## Premises and conventions

I derive the kinetic-energy density of an ideal Fermi gas as a functional of its number density, through second order in gradients. I expand the Bloch density in powers of $\hbar$, pass to the ground state by an inverse Laplace transform, and eliminate the potential in favour of the density. My premises are these.

1. The particles are non-interacting fermions of mass $m$ in $d$ dimensions, with one-particle Hamiltonian $\hat H=\hat p^2/2m+V(\mathbf r)$. Each orbital holds $g$ particles: $g=2$ for unpolarized electrons and $g=1$ for a fully polarized gas.
2. The potential is smooth, non-negative and independent of spin and of $\hbar$. It confines the particles, so that for $\beta>0$ the factor $e^{-\beta V}$, multiplied by any product of derivatives of $V$, is integrable and gives no surface terms at infinity.
3. The state is the ground state in which the orbitals $\psi_k$ with $\varepsilon_k<\mu$ are filled. The chemical potential $\mu$ does not coincide with a level.
4. The expansion is a formal series at fixed $V$ and $\mu$, and I transform it term by term. Orders in $\hbar$ are counted relative to the leading term.
5. Local formulas refer to the classically allowed region, where $u(\mathbf r)=\mu-V(\mathbf r)$ is positive. On its boundary, the turning surface $u=0$, I require $\nabla V\neq0$.

I abbreviate

$$a=\frac d2,\qquad \lambda=\frac{\hbar^2}{m},\qquad A=g\left(\frac{m}{2\pi\hbar^2}\right)^{d/2}.$$

The factor $A$ multiplies every term, so the powers of $\lambda$ count the relative order. Repeated Cartesian indices are summed, and $V_{ij}=\partial_i\partial_jV$.

The Wigner transform of a one-particle operator is

$$O_W(\mathbf r,\mathbf p)=\int d^ds\;e^{-i\mathbf p\cdot\mathbf s/\hbar}\,\langle\mathbf r+\tfrac12\mathbf s|\hat O|\mathbf r-\tfrac12\mathbf s\rangle .$$

With this convention the identity has the transform 1, and $\hat H$ has the transform $H=p^2/2m+V$.

## The quantities to be expanded

The occupied orbitals are selected by the projector $\theta(\mu-\hat H)$. I call its Wigner transform $f$ and take two momentum moments,

$$n(\mathbf r)=g\int\frac{d^dp}{(2\pi\hbar)^d}\,f,\qquad \tau(\mathbf r)=g\int\frac{d^dp}{(2\pi\hbar)^d}\,\frac{p^2}{2m}\,f. \tag{1}$$

The first is the number density. The second is a kinetic-energy density, but I want the final result for the non-negative one,

$$t(\mathbf r)=\frac{g\hbar^2}{2m}\sum_{\varepsilon_k<\mu}|\nabla\psi_k|^2 .$$

To connect them I use the density matrix $\rho(\mathbf r_1,\mathbf r_2)=g\sum_{\varepsilon_k<\mu}\psi_k(\mathbf r_1)\psi_k^*(\mathbf r_2)$ with $\mathbf r_{1,2}=\mathbf r\pm\mathbf s/2$. Inverting the Wigner transform gives $\tau=-(\lambda/2)\nabla_s^2\rho$ at $\mathbf s=0$, whereas $t=(\lambda/2)\nabla_1\cdot\nabla_2\,\rho$ at the same point. Since $\nabla_{1,2}=\tfrac12\nabla_r\pm\nabla_s$, I have $\nabla_1\cdot\nabla_2=\tfrac14\nabla_r^2-\nabla_s^2$, and therefore

$$t=\tau+\frac{\lambda}{8}\nabla^2n. \tag{2}$$

The choice of kinetic-energy density thus affects the coefficient of $\nabla^2n$ and leaves the other terms unchanged.

## Step 1: the Wigner–Kirkwood series

Let $C(\mathbf r,\mathbf p;\beta)$ be the Wigner transform of $e^{-\beta\hat H}$. Here $\beta$ is a Laplace variable; the gas stays in its ground state. Because $\hat H$ commutes with its exponential, the Bloch equation can be written symmetrically:

$$-\partial_\beta e^{-\beta\hat H}=\tfrac12\left(\hat He^{-\beta\hat H}+e^{-\beta\hat H}\hat H\right).$$

By Moyal's product rule, the transform of a product of two operators is $O_W\exp(i\hbar\Lambda/2)\,O'_W$, where

$$\Lambda=\overleftarrow{\nabla}_r\cdot\overrightarrow{\nabla}_p-\overleftarrow{\nabla}_p\cdot\overrightarrow{\nabla}_r$$

and the arrows show on which factor a derivative acts. Exchanging the two factors reverses the sign of $\Lambda$, so the symmetrized product retains the cosine:

$$-\partial_\beta C=H\cos\!\left(\frac{\hbar\Lambda}{2}\right)C=HC-\frac{\hbar^2}{8}\,H\Lambda^2C+O(\hbar^4). \tag{3}$$

The initial condition is $C=1$ at $\beta=0$. The Hamiltonian has no mixed derivative in $\mathbf r$ and $\mathbf p$, so the cross term of $\Lambda^2$ drops out and

$$H\Lambda^2C=V_{ij}\,\frac{\partial^2C}{\partial p_i\partial p_j}+\frac1m\nabla^2C .$$

Equation (3) is even in $\hbar$, and its initial condition does not contain $\hbar$. I therefore set

$$C=e^{-\beta H}\left[1+\hbar^2w+O(\hbar^4)\right],\qquad w=0\ \text{ at }\beta=0 .$$

The zeroth order satisfies (3) identically. At order $\hbar^2$ the terms $Hw$ cancel between the two sides, which leaves $\partial_\beta w=\tfrac18e^{\beta H}\,H\Lambda^2e^{-\beta H}$. The derivatives I need are

$$\frac{\partial^2e^{-\beta H}}{\partial p_i\partial p_j}=\left(\frac{\beta^2p_ip_j}{m^2}-\frac{\beta\delta_{ij}}{m}\right)e^{-\beta H},\qquad \nabla^2e^{-\beta H}=\left(\beta^2|\nabla V|^2-\beta\nabla^2V\right)e^{-\beta H}.$$

They give

$$\partial_\beta w=-\frac{\beta}{4m}\nabla^2V+\frac{\beta^2}{8m}|\nabla V|^2+\frac{\beta^2}{8m^2}\,p_ip_jV_{ij},$$

and integration from $\beta=0$ yields the first Wigner–Kirkwood correction,

$$w=-\frac{\beta^2}{8m}\nabla^2V+\frac{\beta^3}{24m}|\nabla V|^2+\frac{\beta^3}{24m^2}\,p_ip_jV_{ij}. \tag{4}$$

## Step 2: the momentum integrals

I define $c_n$ and $c_\tau$ as the moments (1) with $C$ in place of $f$, so that $c_n$ is the Bloch density. The momentum weight is a Gaussian with normalization

$$g\int\frac{d^dp}{(2\pi\hbar)^d}\,e^{-\beta p^2/2m}=A\beta^{-a}.$$

Its normalized averages are

$$\langle p_ip_j\rangle=\frac m\beta\,\delta_{ij},\qquad \Big\langle\frac{p^2}{2m}\Big\rangle=\frac{d}{2\beta},\qquad \Big\langle\frac{p^2}{2m}\,p_ip_j\Big\rangle=\frac{(d+2)\,m}{2\beta^2}\,\delta_{ij}.$$

The last follows by applying $-\partial_\beta$ to the unnormalized second moment, which is proportional to $\beta^{-a-1}$.

In $c_n$ the first and third terms of (4) both produce $\lambda\beta^2\nabla^2V$, with total coefficient $-\tfrac18+\tfrac1{24}=-\tfrac1{12}$. Hence, through order $\lambda$,

$$c_n=A\beta^{-a}e^{-\beta V}\left[1+\lambda\left(-\frac{\beta^2}{12}\nabla^2V+\frac{\beta^3}{24}|\nabla V|^2\right)\right]. \tag{5}$$

In $c_\tau$ the same two terms produce $\lambda\beta\nabla^2V$ with coefficient $-\tfrac d{16}+\tfrac{d+2}{48}=-\tfrac{d-1}{24}$. The second term of (4) does not depend on $\mathbf p$ and is multiplied by $d/2\beta$. Hence

$$c_\tau=A\beta^{-a}e^{-\beta V}\left[\frac{d}{2\beta}+\lambda\left(-\frac{d-1}{24}\,\beta\,\nabla^2V+\frac{d}{48}\,\beta^2|\nabla V|^2\right)\right]. \tag{6}$$

## Step 3: the inverse Laplace transform

The spectrum is positive because $V\ge0$. For each eigenvalue, and hence for the operator,

$$\int_0^\infty d\mu\;e^{-\beta\mu}\,\theta(\mu-\hat H)=\frac{e^{-\beta\hat H}}{\beta}.$$

The Wigner transform and the momentum integrals are linear and do not involve $\mu$. So $n$ and $\tau$ are the inverse Laplace transforms, from $\beta$ to $\mu$, of $c_n/\beta$ and $c_\tau/\beta$.

Every term of these two functions has the form $\beta^{-\nu-1}e^{-\beta V}$ times a factor free of $\beta$. The exponential shifts $\mu$ to $u=\mu-V$, and for $\nu>-1$ Euler's integral for the gamma function gives the inverse

$$\beta^{-\nu-1}e^{-\beta V}\;\longrightarrow\;\phi_\nu(u)=\frac{u^\nu}{\Gamma(\nu+1)}\,\theta(u).$$

Multiplication by $\beta$ corresponds to differentiation with respect to $\mu$ in the sense of distributions, which defines $\phi_\nu$ for $\nu\le-1$. For $u>0$ the power formula continues to hold, with $1/\Gamma$ equal to zero at the poles of $\Gamma$. In particular $\phi_0=\theta(u)$ and $\phi_{-1}=\delta(u)$. I shall use the two relations

$$\phi_\nu'=\phi_{\nu-1},\qquad u\,\phi_{\nu-1}=\nu\,\phi_\nu . \tag{7}$$

With $\nabla V=-\nabla u$, equations (5) and (6) become $n=n_0+n_2$ and $\tau=\tau_0+\tau_2$, where

$$n_0=A\phi_a,\qquad n_2=\lambda A\left[\frac{1}{12}\,\phi_{a-2}\nabla^2u+\frac1{24}\,\phi_{a-3}|\nabla u|^2\right], \tag{8}$$

$$\tau_0=aA\phi_{a+1},\qquad \tau_2=\lambda A\left[\frac{d-1}{24}\,\phi_{a-1}\nabla^2u+\frac d{48}\,\phi_{a-2}|\nabla u|^2\right]. \tag{9}$$

For $d=3$ and $u>0$ these read

$$n=n_0\left[1+\frac{\lambda\nabla^2u}{16u^2}-\frac{\lambda|\nabla u|^2}{64u^3}\right],\qquad n_0=\frac{g}{6\pi^2}\left(\frac{2mu}{\hbar^2}\right)^{3/2},$$

$$\tau=\frac35\,u\,n_0\left[1+\frac{5\lambda\nabla^2u}{24u^2}+\frac{5\lambda|\nabla u|^2}{64u^3}\right].$$

The dimensionless parameters of this order are therefore $\lambda\nabla^2V/u^2$ and $\lambda|\nabla V|^2/u^3$. By premise 5 the second diverges at the turning surface, so I treat integrals over all space separately in Step 5.

## Step 4: eliminating the potential

At leading order I solve $n_0=A\phi_a(u)$ for $u$ and insert the result in $\tau_0=\frac{a}{a+1}u\,n_0$, which follows from (7). This gives $\tau_0=t_{\rm TF}(n_0)$ with the Thomas–Fermi function

$$t_{\rm TF}(n)=\frac{d}{d+2}\,\frac{2\pi\hbar^2}{m}\left[\frac{\Gamma(1+d/2)}{g}\right]^{2/d}n^{1+2/d}. \tag{10}$$

Its derivative, again by (7), is

$$t_{\rm TF}'(n_0)=\frac{d\tau_0/du}{dn_0/du}=\frac{a\,\phi_a}{\phi_{a-1}}=u .$$

The functional has to be expressed through the full density $n=n_0+n_2$. Taylor expansion gives $t_{\rm TF}(n)=\tau_0+u\,n_2$ through order $\lambda$. Part of $\tau_2$ is therefore already contained in $t_{\rm TF}(n)$, and the gradient correction is what remains:

$$\tau-t_{\rm TF}(n)=\tau_2-u\,n_2 .$$

I reduce $u\,n_2$ with $u\phi_{a-2}=(a-1)\phi_{a-1}$ and $u\phi_{a-3}=(a-2)\phi_{a-2}$. With $d=2a$, the coefficients of $\lambda A\phi_{a-1}\nabla^2u$ and of $\lambda A\phi_{a-2}|\nabla u|^2$ are, respectively,

$$\frac{2a-1}{24}-\frac{a-1}{12}=\frac1{24},\qquad \frac{a}{24}-\frac{a-2}{24}=\frac1{12}.$$

The dimension has cancelled from both, and

$$\tau-t_{\rm TF}(n)=\lambda A\left[\frac1{24}\,\phi_{a-1}\nabla^2u+\frac1{12}\,\phi_{a-2}|\nabla u|^2\right]. \tag{11}$$

Next I trade derivatives of $u$ for derivatives of the density. The chain rule gives

$$\nabla n_0=A\phi_{a-1}\nabla u,\qquad \nabla^2n_0=A\left[\phi_{a-1}\nabla^2u+\phi_{a-2}|\nabla u|^2\right].$$

The combination $\lambda\nabla^2n_0/24$ accounts for the first term of (11) and half of the second. To convert the other half I use, for $u>0$,

$$\frac{\phi_{a-2}\,\phi_a}{\phi_{a-1}^2}=\frac{a-1}{a}=\frac{d-2}{d},$$

which implies

$$A\,\phi_{a-2}|\nabla u|^2=\frac{d-2}{d}\,\frac{|\nabla n_0|^2}{n_0}. \tag{12}$$

The right side of (11) is now

$$\lambda\left[\frac{d-2}{24d}\,\frac{|\nabla n_0|^2}{n_0}+\frac1{24}\nabla^2n_0\right].$$

It already carries one factor $\lambda$, so replacing $n_0$ by $n$ changes it at order $\lambda^2$. Finally I pass from $\tau$ to $t$ with (2), which raises the Laplacian coefficient to $\tfrac1{24}+\tfrac18=\tfrac16$. Through second order in gradients,

$$\boxed{\;t=t_{\rm TF}(n)+\frac{d-2}{24d}\,\frac{\hbar^2}{m}\,\frac{|\nabla n|^2}{n}+\frac{\hbar^2}{6m}\nabla^2n\;} \tag{13}$$

Neither $V$ nor $\mu$ appears in (13). The degeneracy $g$ enters the Thomas–Fermi term and is absent from the two gradient terms. By Gauss's theorem the Laplacian term integrates to zero for any density whose gradient has no flux through the boundary of the region of integration.

For comparison, a single occupied real orbital has $n=g\psi^2$, and the definition of $t$ then gives the von Weizsäcker form

$$t_{\rm vW}=\frac{\hbar^2}{8m}\,\frac{|\nabla n|^2}{n}.$$

The middle term of (13) is $(d-2)/3d$ times $t_{\rm vW}$.

**Three dimensions.** With $\Gamma(5/2)=3\sqrt\pi/4$, equation (13) becomes

$$t=\frac{3\hbar^2}{10m}\left(\frac{6\pi^2}{g}\right)^{2/3}n^{5/3}+\frac{\hbar^2}{72m}\,\frac{|\nabla n|^2}{n}+\frac{\hbar^2}{6m}\nabla^2n. \tag{14}$$

For unpolarized electrons in atomic units ($g=2$, $\hbar=m=1$),

$$t=\frac3{10}(3\pi^2)^{2/3}n^{5/3}+\frac1{72}\,\frac{|\nabla n|^2}{n}+\frac16\nabla^2n .$$

The gradient term is one ninth of the von Weizsäcker term.

**Two dimensions.** The factor $d-2$ removes the $|\nabla n|^2/n$ term, and in the allowed region

$$t=\frac{\pi\hbar^2}{gm}\,n^2+\frac{\hbar^2}{6m}\nabla^2n .$$

## Step 5: the integrated correction

In three dimensions $n_2$ grows as $u^{-3/2}$ at the turning surface and is not an integrable function. I therefore integrate over space before inverting the Laplace transform, at the stage where all integrands are smooth. By premise 2, integration by parts gives

$$\int d^dr\;e^{-\beta V}\nabla^2V=\beta\int d^dr\;e^{-\beta V}|\nabla V|^2 .$$

The two corrections in (5) then combine, with $-\tfrac1{12}+\tfrac1{24}=-\tfrac1{24}$, into

$$Z(\beta)=g\,{\rm Tr}\,e^{-\beta\hat H}=A\beta^{-a}\int d^dr\;e^{-\beta V}\left[1-\frac{\lambda\beta^3}{24}|\nabla V|^2\right].$$

The grand potential of the ground state is $\Omega=g\sum_k(\varepsilon_k-\mu)\,\theta(\mu-\varepsilon_k)$. Level by level, it is the inverse Laplace transform of $-Z/\beta^2$. The rule of Step 3 gives $\Omega=\Omega_0+\Omega_2$, with

$$\Omega_0=-A\int d^dr\;\phi_{a+1},\qquad \Omega_2=\frac{\lambda A}{24}\int d^dr\;\phi_{a-2}|\nabla u|^2 . \tag{15}$$

For $d=3$ the integrand of $\Omega_2$ behaves as $u^{-1/2}$ at the turning surface, which is integrable. Equation (12) then shows that

$$\Omega_2=T_2[n_0],\qquad T_2[n]\equiv\frac{\hbar^2}{72m}\int d^3r\;\frac{|\nabla n|^2}{n}. \tag{16}$$

The Laplacian term of (14) contributes nothing for this density, because $\nabla n_0$ vanishes as $u^{1/2}$ on the boundary.

At fixed particle number $N$ the energy is $E=\Omega+\mu N$. I write $\mu=\mu_0+\delta\mu$, where $\mu_0$ solves $\Omega_0'(\mu_0)=-N$ and $\delta\mu$ is of order $\lambda$. The term linear in $\delta\mu$ has the coefficient $\Omega_0'(\mu_0)+N=0$, so

$$E=E_0+T_2[n_0],\qquad E_0=\Omega_0(\mu_0)+\mu_0N. \tag{17}$$

The order-$\hbar^2$ correction to the total energy is thus the gradient term evaluated on the Thomas–Fermi density.

For $d=2$ the integrand in (15) contains $\phi_{-1}=\delta(u)$, and $\lambda A=g/2\pi$. The delta function reduces the integral to a line integral of $|\nabla V|$ along the turning line, and Gauss's theorem turns that into

$$\Omega_2=\frac{g}{48\pi}\int_{u>0}d^2r\;\nabla^2V .$$

The vanishing of the two-dimensional gradient term is therefore a statement about the region $u>0$; the turning line carries a correction of its own.

## Illustration: spin-polarized potassium in a harmonic trap

I model a cloud of fermionic $^{40}$K atoms, all in one spin state, as an ideal gas with $g=1$ and $d=3$ in the isotropic potential $V=\tfrac12m\omega^2r^2$. With $x=\mu/\hbar\omega$, the cloud radius $R=(2\mu/m\omega^2)^{1/2}$ and $\xi=r/R$, the leading density is

$$n_0=n_c\,(1-\xi^2)^{3/2},\qquad n_c=\frac1{6\pi^2}\left(\frac{2m\mu}{\hbar^2}\right)^{3/2}.$$

The substitution $\xi=\sin\vartheta$ gives the three integrals I need:

$$\int_0^1\xi^2(1-\xi^2)^{3/2}d\xi=\frac{\pi}{32},\qquad \int_0^1\xi^2(1-\xi^2)^{5/2}d\xi=\frac{5\pi}{256},\qquad \int_0^1\frac{\xi^4\,d\xi}{\sqrt{1-\xi^2}}=\frac{3\pi}{16}.$$

The first fixes the particle number at leading order, $N=\pi^2n_cR^3/8=x^3/6$. The second gives the Thomas–Fermi kinetic energy $T_{\rm TF}=\tfrac38\mu N=\hbar\omega\,x^4/16$. Comparison of (9) with (15) then yields $\Omega_0=-\tfrac23T_{\rm TF}=-\hbar\omega\,x^4/24$, and (17) yields $E_0=\hbar\omega\,x^4/8$.

For the gradient term I have $|\nabla n_0|^2/n_0=9n_c\,\xi^2(1-\xi^2)^{-1/2}/R^2$, so the third integral gives

$$T_2=\frac{\hbar^2}{72m}\cdot36\pi n_cR\cdot\frac{3\pi}{16}=\frac{3\hbar^2N}{4mR^2}=\frac{\hbar\omega\,x^2}{16},\qquad \frac{T_2}{T_{\rm TF}}=\frac1{x^2}=(6N)^{-2/3}. \tag{18}$$

I can test this coefficient against the spectrum. The oscillator levels are $\hbar\omega(j+\tfrac32)$ with degeneracy $(j+1)(j+2)/2$, for $j=0,1,2,\dots$ I write $x=M+\sigma$, with an integer $M\ge2$ and $|\sigma|<\tfrac12$. The shells $j\le M-2$ are then filled, and summing over them gives

$$N_{\rm lev}=\frac{M^3-M}{6},\qquad E_{\rm lev}=\hbar\omega\,\frac{M^2(M^2-1)}{8}.$$

Forming $\Omega_{\rm lev}=E_{\rm lev}-\mu N_{\rm lev}$ and subtracting the two terms of the series, I find

$$\frac{\Omega_{\rm lev}-\Omega_0-\Omega_2}{\hbar\omega}=M^2\left(\frac{\sigma^2}{4}-\frac1{48}\right)+M\left(\frac{\sigma^3}{6}+\frac{\sigma}{24}\right)+\frac{\sigma^4}{24}-\frac{\sigma^2}{16}. \tag{19}$$

This remainder oscillates as $\mu$ passes through successive shells, and its amplitude is of the same order $M^2$ as $\Omega_2$. I average it over one level spacing, $-\tfrac12<\sigma<\tfrac12$, and denote the mean by a bar. Odd powers of $\sigma$ drop out, $\overline{\sigma^2}=\tfrac1{12}$ and $\overline{\sigma^4}=\tfrac1{80}$. The terms in $M^2$ and $M$ both vanish, leaving the constant $-\tfrac3{640}$. Any multiple of the von Weizsäcker term other than one ninth would leave a mean growing as $M^2$. The gradient term thus gives the leading correction to the grand potential averaged over a level spacing in $\mu$.

Compared with the exact difference $\Omega_{\rm lev}-\Omega_0$, the gradient term $\Omega_2=\hbar\omega\,x^2/16$ runs through the shell oscillations, whereas the full von Weizsäcker term $9\Omega_2$ lies well above them. The figure shows all three against $x$ for the isotropic trap with $g=1$, in units of $\hbar\omega$ and on a logarithmic scale. The exact curve has a cusp at each half-integer $x$, where $\mu$ crosses a level, and its oscillation does not die out relative to $\Omega_2$ as more shells are filled.

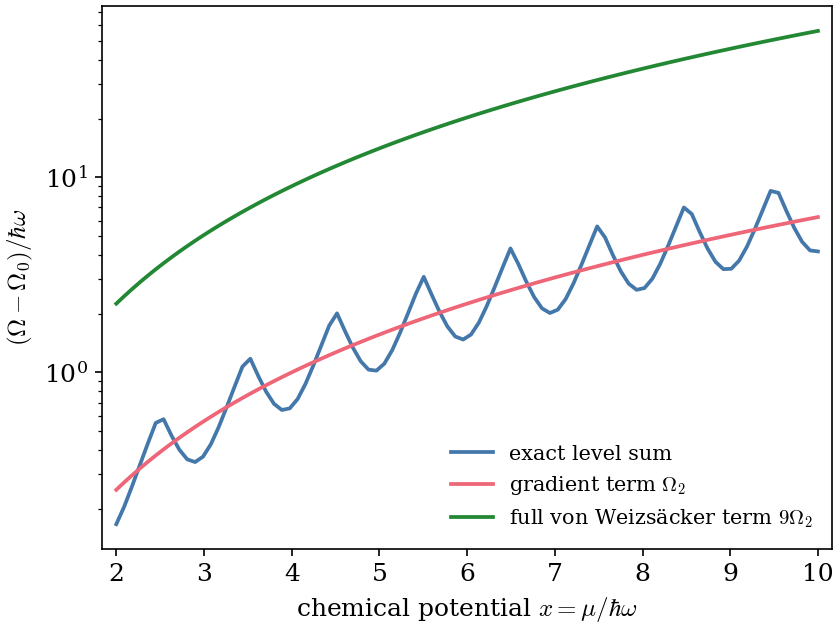

For the numbers I take a mass of 39.964 amu, an assumed trap frequency $\omega/2\pi$ of 100 Hz, and $M$ = 40, which corresponds to $N$ = 10660 atoms in closed shells. The values below belong to this ideal-gas model and are evaluated at $x=(6N)^{1/3}$.

| Quantity | Value |
|---|---|
| Level spacing $\hbar\omega/k_B$ | 4.80 nK |
| $x=\mu_0/\hbar\omega$ | 39.992 |
| Fermi temperature $\mu_0/k_B$ | 192 nK |
| Cloud radius $R$ | 14.2 µm |
| Central density $n_c$ | 3.00 × 10¹² cm⁻³ |
| $T_{\rm TF}/\hbar\omega$ | 1.599 × 10⁵ |
| $T_2/\hbar\omega$ | 99.96 |
| $T_2/T_{\rm TF}$ | 6.25 × 10⁻⁴ |

At this particle number the level sum exceeds $E_0$ by 66.64 $\hbar\omega$. Subtracting $T_2$ leaves -33.32 $\hbar\omega$, to be compared with the shell term $-M^2\hbar\omega/48$ that (19) gives at $\sigma=0$, which is -33.33 $\hbar\omega$.

Averaging over $\mu$ removes the shell term. The level sum gives $\overline{\Omega_{\rm lev}-\Omega_0}$ = 100.001 $\hbar\omega$, the gradient term gives $\overline{\Omega_2}$ = 100.005 $\hbar\omega$, and the full von Weizsäcker term would give 900.05 $\hbar\omega$. The fraction of the von Weizsäcker term required by the spectrum of the trapped atoms is therefore 0.111106, against the value $1/9$ of equation (14).